# Inferring the Debye length from the decay of a dopant ripple

## The problem

Four germanium samples carry the same uniform background $C_0$ of phosphorus donors, with a small sinusoidal ripple of period $\Lambda$ superposed. Each is annealed at 500 °C ($T$ = 773.15 K) for a time $t$, and the ratio $r$ of the final to the initial ripple amplitude is recorded.

The readings below are made up for this exercise and rounded to three decimals. Each ratio is assigned an independent standard uncertainty $\sigma_r$ = 0.001. Periods and times are taken as free of error.

| Run | $\Lambda$ (nm) | $t$ (s) | $r$ |
|---|---|---|---|
| 1 | 80 | 32400 | 0.349 |
| 2 | 25 | 3600 | 0.383 |
| 3 | 10 | 720 | 0.388 |
| 4 | 16 | 1800 | 0.358 |

**Task.** From runs 1 to 3, infer the donor diffusivity $D$, the background concentration $C_0$ and the intrinsic carrier density $n_\mathrm{i}$, with their uncertainties. Keep run 4 as a check.

The permittivity is $\varepsilon=\varepsilon_r\varepsilon_0$ with $\varepsilon_r$ = 16.2, the compiled static value for germanium at 300 K (Ioffe Institute). We assume that it holds at the anneal temperature. The inferred parameters belong to the model below and to these made-up readings.

At each **Predict** stop, write down your answer before reading on.

## The model

Let $q$ be the elementary charge, $\phi$ the electrostatic potential and $u=q\phi/k_BT$. The results hold under five premises.

1. The temperature is uniform, and all densities are smooth functions of one coordinate $x$ and of time. The donors, of concentration $C$, are singly ionised and conserved.
2. Electrons and holes are in equilibrium at each instant and follow Boltzmann statistics locally: $n=n_\mathrm{i}e^{u}$ and $p=n_\mathrm{i}e^{-u}$, with constant $n_\mathrm{i}$. This puts the zero of $\phi$ where $n=p$.
3. The potential obeys Poisson's equation,
$$\frac{\varepsilon k_BT}{q^2}\,\frac{\partial^2u}{\partial x^2}=-(C+p-n).$$
4. The donor flux is diffusion plus drift, linked by the Einstein relation,
$$J=-D\left(\frac{\partial C}{\partial x}+C\,\frac{\partial u}{\partial x}\right),$$
where $D$ may depend on the local electron density.
5. The ripple amplitude is small compared with $C_0$, and we work to first order in it.

## Step 1: the potential of the ripple

The uniform state is neutral, so $n_0-p_0=C_0$, and premise 2 gives $n_0p_0=n_\mathrm{i}^2$. Define

$$N=n_0+p_0=\sqrt{C_0^2+4n_\mathrm{i}^2},\qquad h=\frac{C_0}{N},$$

so that $0<h<1$.

> **Predict.** Is the screening of a small potential change governed by $n_0-p_0$ or by $n_0+p_0$?

A rise $\delta u$ adds $n_0\,\delta u$ electrons and removes $p_0\,\delta u$ holes. Both changes make the charge more negative, so the sum governs: $\delta(n-p)=N\,\delta u$.

With $k=2\pi/\Lambda$, write $C=C_0+A\cos kx$ and $u=u_0+U\cos kx$. Poisson's equation becomes

$$\frac{\varepsilon k_BT}{q^2}\,k^2U=A-NU.$$

Its solution is

$$U=\frac{wA}{N},\qquad w=\frac{1}{1+k^2L^2},\qquad L^2=\frac{\varepsilon k_BT}{q^2N}. \tag{1}$$

The length $L$ is the Debye length. The carrier ripple has amplitude $NU=wA$, so $w$ is the fraction of the donor ripple that the carriers neutralise.

## Step 2: the decay rate

> **Predict.** At short periods the carriers leave most of the ripple's charge uncompensated. Does drift then gain or lose importance relative to diffusion?

The bracket in the flux vanishes in the uniform state, so it is of first order. A change of $D$ with electron density therefore contributes at second order, and from here on $D$ means the background value. To first order,

$$J=Dk\,(A+C_0U)\sin kx.$$

The continuity equation $\partial C/\partial t=-\partial J/\partial x$ gives $dA/dt=-Dk^2(A+C_0U)$. Inserting (1) yields $A(t)=A(0)\exp(-D_\mathrm{eff}k^2t)$ with

$$D_\mathrm{eff}=D\,(1+hw)=D\left[1+\frac{C_0/(n_0+p_0)}{1+k^2L^2}\right]. \tag{2}$$

For $kL\ll1$ the built-in field enhances the diffusivity by the factor $1+h$, which lies between 1 and 2. At $kL=1$ the excess over $D$ is halved, and for $kL\gg1$ it tends to zero as $h/(kL)^2$.

Drift thus loses importance at short periods. Its contribution to the decay rate, $Dk^2hw$, saturates at $Dh/L^2=Dq^2C_0/(\varepsilon k_BT)$, while the diffusive contribution $Dk^2$ keeps growing.

## Step 3: from readings to diffusivities

Each run $j$ supplies one value of $D_\mathrm{eff}$, which we call $y_j$:

$$y_j=-\frac{\ln r_j}{k_j^2\,t_j}. \tag{3}$$

> **Predict.** If the carriers neutralised the ripple at every point, how would $y_j$ vary between runs, and what could you infer?

With $w=1$, every run would return the same product $D(1+h)$, and $D$ could not be separated from $h$. The readings give instead:

| Run | $k^2$ (nm⁻²) | $y$ (cm²/s) |
|---|---|---|
| 1 | 0.006169 | 5.267 × 10⁻¹⁷ |
| 2 | 0.06317 | 4.220 × 10⁻¹⁷ |
| 3 | 0.3948 | 3.331 × 10⁻¹⁷ |

The diffusivity falls as the period shortens, with $y_1/y_3$ = 1.58. This variation is the information that separates the parameters.

## Step 4: the inversion

Set $B=Dh$. Equation (2) then reads $y_j=D+Bw_j$, and the three unknowns are $D$, $B$ and $L$.

> **Predict.** Which operation on the $y_j$ removes $D$, and which then removes $B$?

Differences remove $D$, and a ratio of differences removes $B$. Since $w_1-w_2=L^2(k_2^2-k_1^2)\,w_1w_2$, and likewise for runs 2 and 3,

$$a\equiv\frac{y_1-y_2}{k_2^2-k_1^2}=BL^2w_1w_2,\qquad b\equiv\frac{y_2-y_3}{k_3^2-k_2^2}=BL^2w_2w_3.$$

Their ratio is

$$\rho=\frac ab=\frac{1+k_3^2L^2}{1+k_1^2L^2}.$$

Clearing the denominator leaves an equation linear in $L^2$. Once it is solved, the $w_j$ are known and the other two unknowns follow:

$$L^2=\frac{\rho-1}{k_3^2-\rho k_1^2},\qquad B=\frac{a}{L^2w_1w_2},\qquad D=y_3-Bw_3. \tag{4}$$

The definitions of $L$, $h$ and $N$ then give

$$h=\frac BD,\qquad N=\frac{\varepsilon k_BT}{q^2L^2},\qquad C_0=hN,\qquad n_\mathrm{i}=\frac N2\sqrt{1-h^2}. \tag{5}$$

A positive $L^2$ requires $1<\rho<k_3^2/k_1^2$, and positive $D$, $C_0$ and $n_\mathrm{i}$ require $0<B<D$. When these conditions hold the solution is unique, because each step has a single admissible result.

Here $\rho$ = 6.84 lies between 1 and 64, and $B$ = 2.50 × 10⁻¹⁷ cm²/s lies between zero and $D$. The results are:

| Quantity | Inferred value |
|---|---|
| $D$ | 3.00 × 10⁻¹⁷ cm²/s |
| $h$ | 0.833 |
| $L$ | 4.07 nm |
| $N$ | 3.60 × 10¹⁸ cm⁻³ |
| $C_0$ | 3.00 × 10¹⁸ cm⁻³ |
| $n_\mathrm{i}$ | 9.94 × 10¹⁷ cm⁻³ |

The neutralised fractions are $w_1$ = 0.907, $w_2$ = 0.489 and $w_3$ = 0.133.

For the 10 nm ripple, $kL$ = 2.56, and the enhancement factor is 1.11 against the long-period value 1.83. Dividing $y_3$ by $1+h$, as local neutrality would prescribe, would underestimate $D$ by 39 %.

## Step 5: the error of one run

We propagate errors to first order. Differentiating (3) gives $\delta y_j/y_j=\delta r_j/(r_j\ln r_j)$, so the relative standard uncertainty of $y_j$ is

$$\eta_j=\frac{\sigma_r}{r_j\,|\ln r_j|}. \tag{6}$$

> **Predict.** At fixed $\sigma_r$, how far should a ripple decay to make $\eta_j$ smallest?

The denominator vanishes both for no decay and for complete decay. Its derivative, $-\ln r-1$, is zero at $r=1/e$, so the best anneal lasts one decay time and gives $\eta=e\,\sigma_r$. Runs 1 to 3 have $\eta_j$ = 0.272 %, 0.272 % and 0.272 %, each within one percent of that minimum value.

## Step 6: carrying the errors through the inversion

From (1), $\delta w=-2w(1-w)\,\delta L/L$. Small changes of the parameters therefore change the data by $\delta y_j=P(w_j)$, where

$$P(w)=\delta D+w\,\delta B-2B\,w(1-w)\,\frac{\delta L}{L}.$$

> **Predict.** The function $P$ is a quadratic in $w$ whose values are known at three points. How can you extract the three parameter changes without inverting a matrix?

Lagrange interpolation reconstructs the quadratic. For each run $j$, let $l$ and $m$ label the other two. Then

$$P(w)=\sum_{j=1}^3\delta y_j\,\frac{(w-w_l)(w-w_m)}{\Pi_j},\qquad \Pi_j=(w_j-w_l)(w_j-w_m).$$

Comparing the two forms shows that $\delta D=P(0)$, that $\delta B=P(1)-P(0)$, and that $2B\,\delta L/L$ is the coefficient of $w^2$. Define the sensitivity of a quantity $X$ as $S_{X,j}=\partial\ln X/\partial\ln y_j$. The three relations give

$$S_{D,j}=\frac{y_j\,w_lw_m}{D\,\Pi_j},\qquad S_{B,j}=\frac{y_j\,(1-w_l-w_m)}{B\,\Pi_j},\qquad S_{L,j}=\frac{y_j}{2B\,\Pi_j}. \tag{7}$$

Logarithmic differentiation of (5) gives the rest, for each $j$:

$$S_h=S_B-S_D,\qquad S_N=-2S_L,$$

$$S_{C_0}=S_h+S_N,\qquad S_{n_\mathrm{i}}=S_N-\frac{h^2}{1-h^2}\,S_h. \tag{8}$$

The readings are independent, so their contributions to the variance add:

$$\frac{\sigma_X}{X}=\left[\sum_{j=1}^3S_{X,j}^2\,\eta_j^2\right]^{1/2}. \tag{9}$$

| $X$ | $S_{X,1}$ | $S_{X,2}$ | $S_{X,3}$ | $\sigma_X/X$ (%) |
|---|---|---|---|---|
| $D$ | 0.35 | -1.14 | 1.78 | 0.58 |
| $h$ | 2.11 | 1.59 | -3.70 | 1.2 |
| $L$ | 3.25 | -5.66 | 2.42 | 1.9 |
| $N$ | -6.50 | 11.33 | -4.83 | 3.8 |
| $C_0$ | -4.39 | 12.91 | -8.53 | 4.4 |
| $n_\mathrm{i}$ | -11.29 | 7.72 | 3.57 | 3.8 |

The diffusivity is the best determined entry, and its largest sensitivity is to the shortest period. The Debye length is most sensitive to run 2, the middle period.

The factor $h^2/(1-h^2)$ in (8) equals $C_0^2/(4n_\mathrm{i}^2)$ and is 2.27 here. It grows without bound as $h\to1$, so a fixed relative error in $h$ spoils $n_\mathrm{i}$ increasingly as the doping becomes more extrinsic.

The errors of $N$ and $h$ come from the same readings and are correlated, which is why the sensitivities are combined before squaring. Treating those two errors as independent would give 4.7 % for $n_\mathrm{i}$ in place of 3.8 %.

## Step 7: common errors and the choice of periods

> **Predict.** Suppose all anneal times are wrong by one common factor, or the assumed permittivity is wrong. Which results move?

A common factor in the times rescales every $y_j$ equally and leaves $\rho$ unchanged. By (4) it rescales $D$ and $B$ together, so $h$, $L$ and the three densities are unaffected. Accordingly, the sensitivities in the row for $D$ sum to 1, and those in each other row sum to 0.

The permittivity first enters the inversion in (5). The values of $D$, $h$ and $L$ are independent of it, while $N$, $C_0$ and $n_\mathrm{i}$ are proportional to it.

> **Predict.** Could the 10 nm run be replaced by one at 160 nm without loss of precision in $D$?

The new run would have $w$ = 0.975, close to $w_1$, which shrinks two of the denominators $\Pi_j$. Finding $\delta D=P(0)$ would also require a longer extrapolation in $w$. For equal relative errors in the three $y_j$, the error in $D$ is amplified by $(\sum_jS_{D,j}^2)^{1/2}$, and this factor would rise from 2.14 to 38.7. Giving up the run beyond the Debye cutoff would thus cost more than a factor of ten in precision.

## Step 8: the check

> **Predict.** Run 4 has a period between those of runs 2 and 3. Where must its $D_\mathrm{eff}$ lie, and what ratio $r$ should it show?

Equation (2) decreases monotonically with $k$, so the value lies between $y_3$ and $y_2$. The inferred parameters give $w_4$ = 0.281 and $D_\mathrm{eff}$ = 3.70 × 10⁻¹⁷ cm²/s. The predicted ratio is 0.3578, which agrees with the reading 0.358 within $\sigma_r$.

Step 8 tests the curve plotted here, which is $D_\mathrm{eff}$ from (2) against the period, with the inferred $D$ = 3.00 × 10⁻¹⁷ cm²/s, $h$ = 0.833 and $L$ = 4.07 nm held fixed. It rises from $D$ at short periods to $D(1+h)$ at long ones and is halfway between them at $kL=1$, where $\Lambda$ = 25.6 nm. The curve passes through runs 1 to 3 by construction, whereas run 4 played no part in the inversion and still falls on it.

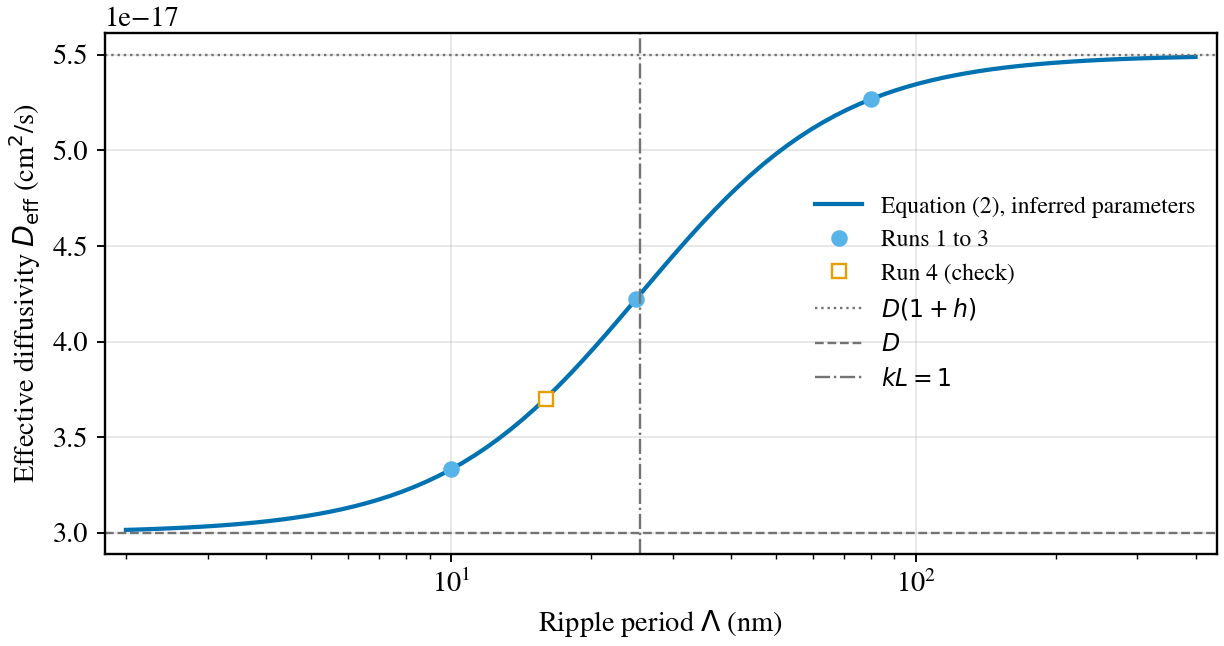

The readings were generated from (2) with the assumed model values $D$ = 3.0 × 10⁻¹⁷ cm²/s, $C_0$ = 3.0 × 10¹⁸ cm⁻³ and $n_\mathrm{i}$ = 1.0 × 10¹⁸ cm⁻³, and then rounded. The inversion recovers each of the three within the standard uncertainty given by (9).